Extended velocity and the preservation of signed distance

1. Premises and conventions

The film surface at time t is the zero set of a function φ(x,t). The sign convention is φ < 0 in the solid and φ > 0 in the gas. Subscripts t, y and ζ denote partial derivatives, and ∇ acts on the space coordinates. The length of the gradient and the unit normal are

m = |∇φ|,  n = ∇φ/m.

The normal n points from the solid into the gas, so a positive speed F describes growth. The level set equation is

φ_t + F|∇φ| = 0.  (1)

Let U be a region of space and time, open relative to t ≥ 0, with these properties:

(a) φ has continuous second derivatives in x and t jointly, up to t = 0, and m > 0.
(b) F has continuous first derivatives and φ satisfies (1).
(c) The speed does not vary along the normal:

∇F·∇φ = 0.  (2)

(d) At the start the gradient has unit length:

|∇φ(x,0)| = 1.  (3)

The claim is that |∇φ| = 1 at every point of U that is joined to t = 0 by a certain path inside U. The path is defined in Section 4. Section 5 shows when a unit gradient makes φ the signed distance to the surface.

2. The speed off the surface is free to be chosen

Let a point x(t) stay on the surface, so that φ(x(t),t) = 0. Differentiation in time gives

φ_t + (dx/dt)·∇φ = 0.

Division by m and use of (1) give the normal velocity of the surface:

n·dx/dt = −φ_t/m = F.

The right side is the value of F on the surface. A deposition model prescribes this value. Two speed fields that agree on the surface therefore prescribe the same normal velocity there, and condition (2) can be imposed off the surface without changing the deposition rate.

3. The equation for the gradient length

Start from m² = ∇φ·∇φ and differentiate in time. By premise (a) the time and space derivatives may be exchanged, so

m m_t = ∇φ·∇(φ_t).

Insert φ_t = −Fm from (1) and apply the product rule:

m m_t = −∇φ·∇(Fm) = −m ∇φ·∇F − F ∇φ·∇m.

Now replace ∇φ by m n in both terms:

m m_t = −m² n·∇F − m F n·∇m.

Since m > 0, division by m is allowed, and

m_t + F n·∇m = −m n·∇F.  (4)

Condition (2) has not been used up to this point. Equation (4) thus holds for any speed field that meets premise (b). Its left side transports m with velocity F n. Its right side changes m wherever the speed varies along the normal.

4. Preservation of the unit gradient

Define paths X(t) by

dX/dt = F n, evaluated at (X(t),t).  (5)

Both F and n have continuous first derivatives in U, so exactly one path in U passes through each point of U. Along a path the chain rule gives

d/dt m(X(t),t) = m_t + F n·∇m.

By (4) this equals −m n·∇F. Dividing by m and integrating from 0 to t gives

m(X(t),t) = m(X(0),0) exp(−∫₀ᵗ n·∇F dt′),  (6)

provided that the path stays in U from time 0 to time t. The integrand is taken along the path.

Under condition (2) the integrand vanishes, because n·∇F = ∇φ·∇F/m = 0. Under condition (3) the first factor is 1. Hence

|∇φ(x,t)| = 1  (7)

at every point (x,t) of U whose path, followed backward, stays in U until t = 0. This is the stated result.

Three consequences follow from the same equations.

First, condition (2) is also necessary. If m = 1 throughout an open region of space and time, then m_t = 0 and ∇m = 0 there. The left side of (4) vanishes, so n·∇F = 0.

Second, an imperfect extension has a bounded effect. If |n·∇F| ≤ ε along the path and m = 1 at its start, then (6) gives

exp(−εt) ≤ m ≤ exp(εt).

Third, smoothness at the end point does not replace the condition on the path. Take one space dimension, the domain x > 0, the speed F = 1 and u = x − t. Let φ = u for u ≥ 0 and φ = u + u³ for u < 0. The second derivative with respect to u is 0 on one side and 6u on the other, so it is continuous at u = 0. The slope is positive, and φ_t = −φ_x, so (1) holds. At t = 0 every point has u > 0 and slope 1, and (2) holds because F is constant. For 0 < x < t, however, the slope is 1 + 3u², which exceeds 1. The backward path from such a point meets the boundary x = 0 at the positive time t − x. The wrong slope has entered through that boundary.

5. From unit gradient to signed distance

Fix a time t, and let D be the set of space points for which (7) has been established. The set D is open, because the solutions of (5) depend continuously on their end points and each path covers a finite closed time interval inside U.

In D the gradient does not turn along its own direction. In components, with summation over j,

(∂φ/∂x_j) ∂/∂x_j (∂φ/∂x_i) = ∂/∂x_i (½|∇φ|²) = 0.  (8)

The curves that follow n at fixed time are therefore straight lines, and n is constant along each of them. With arc length s along such a line, dφ/ds = n·∇φ = 1.

Take a point x in D with φ(x) = d > 0, and suppose that the closed ball of radius d about x lies in D. Move from x along −n. The path is straight, φ falls by one unit per unit length, and the line stays in the ball up to length d. There φ = 0. The surface thus has a point at distance d from x.

No surface point is closer. Suppose that z were one, with |x − z| < d. The segment from z to x lies in the ball, where |∇φ| = 1, so

d = φ(x) − φ(z) ≤ |x − z| < d,

which is a contradiction. Hence φ(x) is the distance from x to the surface. For φ(x) < 0 the same argument with n in place of −n shows that −φ(x) is the distance. With the sign convention of Section 1, φ is the signed distance wherever the ball condition holds.

The straight normals also give a construction of F. Let the rate f be prescribed on the surface, and define the foot of a point x by

x_f = x − φ(x) n(x).  (9)

A shift of x by s along n changes φ(x) by s and leaves n unchanged. The new foot is x + s n − (φ + s) n = x_f. The choice F(x) = f(x_f) is therefore constant along each normal and satisfies (2). Conversely, (2) makes F constant along the normal and so gives F(x) = f(x_f) wherever the segment from x to its foot lies in D.

6. A tungsten film on the sidewall of a via

Consider a model of tungsten CVD in a cylindrical via of radius R and depth H. Let r be the distance from the axis, y = R − r the distance inward from the original sidewall, and ζ the height above the via floor. Nothing depends on the azimuth, so

|∇φ|² = φ_y² + φ_ζ².

The growth rate normal to the film surface is assumed to fall linearly from F₀ at the mouth to zero at the floor:

f = ωζ,  ω = F₀/H.  (10)

The rate at a given height is assumed constant in time. The function φ describes the sidewall film, whose surface starts at y = 0. It is considered in the region 0 < ζ < H, r > 0. Where a foot lies outside this range of heights, the linear law (10) is continued.

Depth-dependent speed without extension. First use F = ωζ at every point, on and off the surface, and call the resulting function ψ. Its initial value is ψ = y. The trial form

ψ = y − q(t)ζ,  q(0) = 0,

has ψ_t = −ζ dq/dt and |∇ψ| = √(1 + q²). Equation (1) becomes

dq/dt = ω√(1 + q²).

Separation of variables gives arsinh q = ωt. With the abbreviations S = sinh ωt and C = cosh ωt,

ψ = y − ζS,  |∇ψ| = √(1 + S²) = C.  (11)

The film surface is y = ζS. It is a straight line in the plane of r and ζ, and its horizontal thickness grows with height. The gradient of ψ starts at unit length and grows as C, although ψ is smooth for r > 0.

Formula (6) gives the same growth. The normal of ψ has the ζ component −S/C, so n·∇F = −ωS/C. The exponent in (6) is then the integral of ω tanh ωt′ from 0 to t, which is ln C, and m = C.

Extended speed. Division of ψ by the positive factor C leaves the zero set unchanged and gives

φ = (y − ζS)/C,  |∇φ| = 1.  (12)

It remains to show that φ solves (1) with the extended speed. The normal has the components n_y = 1/C and n_ζ = −S/C. By (9) the height of the foot is

ζ_f = ζ + φS/C = (ζC² + yS − ζS²)/C² = (ζ + yS)/C²,

where C² − S² = 1 was used. The extended speed is the rate (10) at the foot:

F = ωζ_f = ω(ζ + yS)/C².  (13)

The time derivative of (12) follows from dS/dt = ωC and dC/dt = ωS:

φ_t = −ωζ − ω(y − ζS)S/C² = −ω(ζ + yS)/C² = −F.

Since |∇φ| = 1, equation (1) is satisfied. Condition (2) is satisfied too:

∇F·∇φ = (ω/C²)(S·1/C − 1·S/C) = 0.

Both speed fields thus move the sidewall surface in the same way. They differ in the values that they produce away from it, and (11) and (12) give

ψ = Cφ.  (14)

The path condition. Along a path (5) of the extended speed, dφ/dt = φ_t + F n·∇φ = −F + F = 0, so φ keeps its value. Consider a gas point with φ > 0 and ζ > 0. From (12), y = ζS + φC > 0, and (13) gives F > 0. The velocity components are

dy/dt = F/C,  dζ/dt = −FS/C.

Followed backward, the path therefore has increasing or stationary ζ and decreasing y. The height stays positive, and r = R − y grows, so the path does not reach the axis.

To bound the starting height, define the coordinate along the surface line, s = (ζ + yS)/C = Cζ_f. Its gradient is perpendicular to n, so along the path

ds/dt = s_t = ω[yC² − (ζ + yS)S]/C² = ω(y − ζS)/C² = ωφ/C > 0.  (15)

At t = 0 one has S = 0 and C = 1, hence s = ζ. The starting height is therefore below the final value Cζ_f. If Cζ_f < H, the whole backward path lies inside the via, and Section 4 applies to it.

7. Numerical illustration

Take a via of depth H = 200 nm and radius R = 120 nm, an assumed mouth rate F₀ = 0.5 nm/s and a deposition time of 150 s. The model gives

ω = 0.00250 s⁻¹,  ωt = 0.375,
S = 0.3839,  C = 1.071.

Choose the surface point at height ζ_f = 150 nm. The film there has a horizontal thickness ζ_f S = 57.6 nm. From this point go 20 nm along the normal into the gas. Since n = (1/C, −S/C), the end point has the coordinates

y = ζ_f S + φ/C = 76.2 nm,
ζ = ζ_f − φS/C = 143 nm,
r = R − y = 43.8 nm.

The value Cζ_f = 161 nm is smaller than H, so the backward path lies inside the via. The ball of radius 20 nm about the end point reaches neither the axis, nor the floor, nor the height of the mouth. The conditions of Sections 4 and 5 are met.

The two speed fields give the following values at this gas point:

Extended speed: F = ωζ_f = 0.375 nm/s, |∇φ| = 1, φ = 20 nm.

Depth-dependent speed: F = ωζ = 0.357 nm/s, |∇ψ| = 1.071, ψ = 21.4 nm.

The function moved with the extended speed returns the true distance to the film. The function moved with the depth-dependent speed overstates it by 1.42 nm, or 7.11 %, while its zero set is the same film surface.

Formula (6), applied to the two speed fields, gives the gradient lengths plotted here against the deposition time, with H = 200 nm and F₀ = 0.5 nm/s held fixed. With the extended speed the length stays at 1, while with the depth-dependent speed it rises ever more steeply and reaches 1.071 at 150 s.

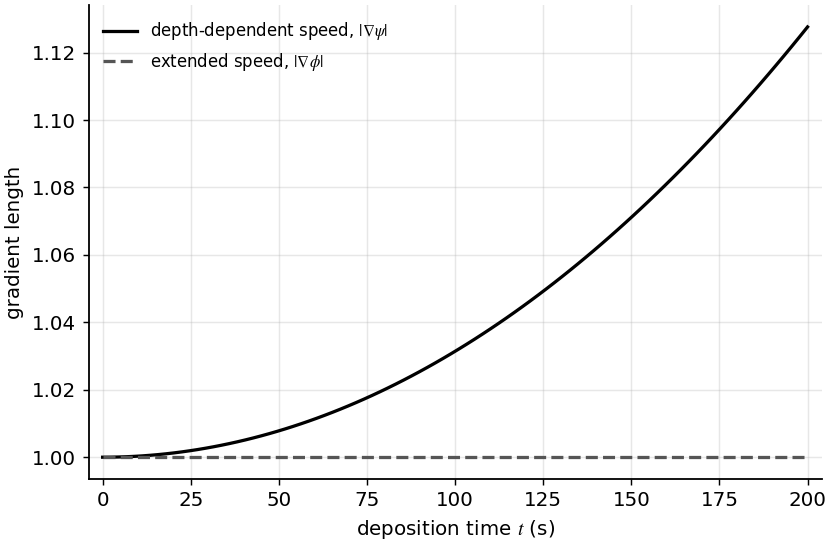

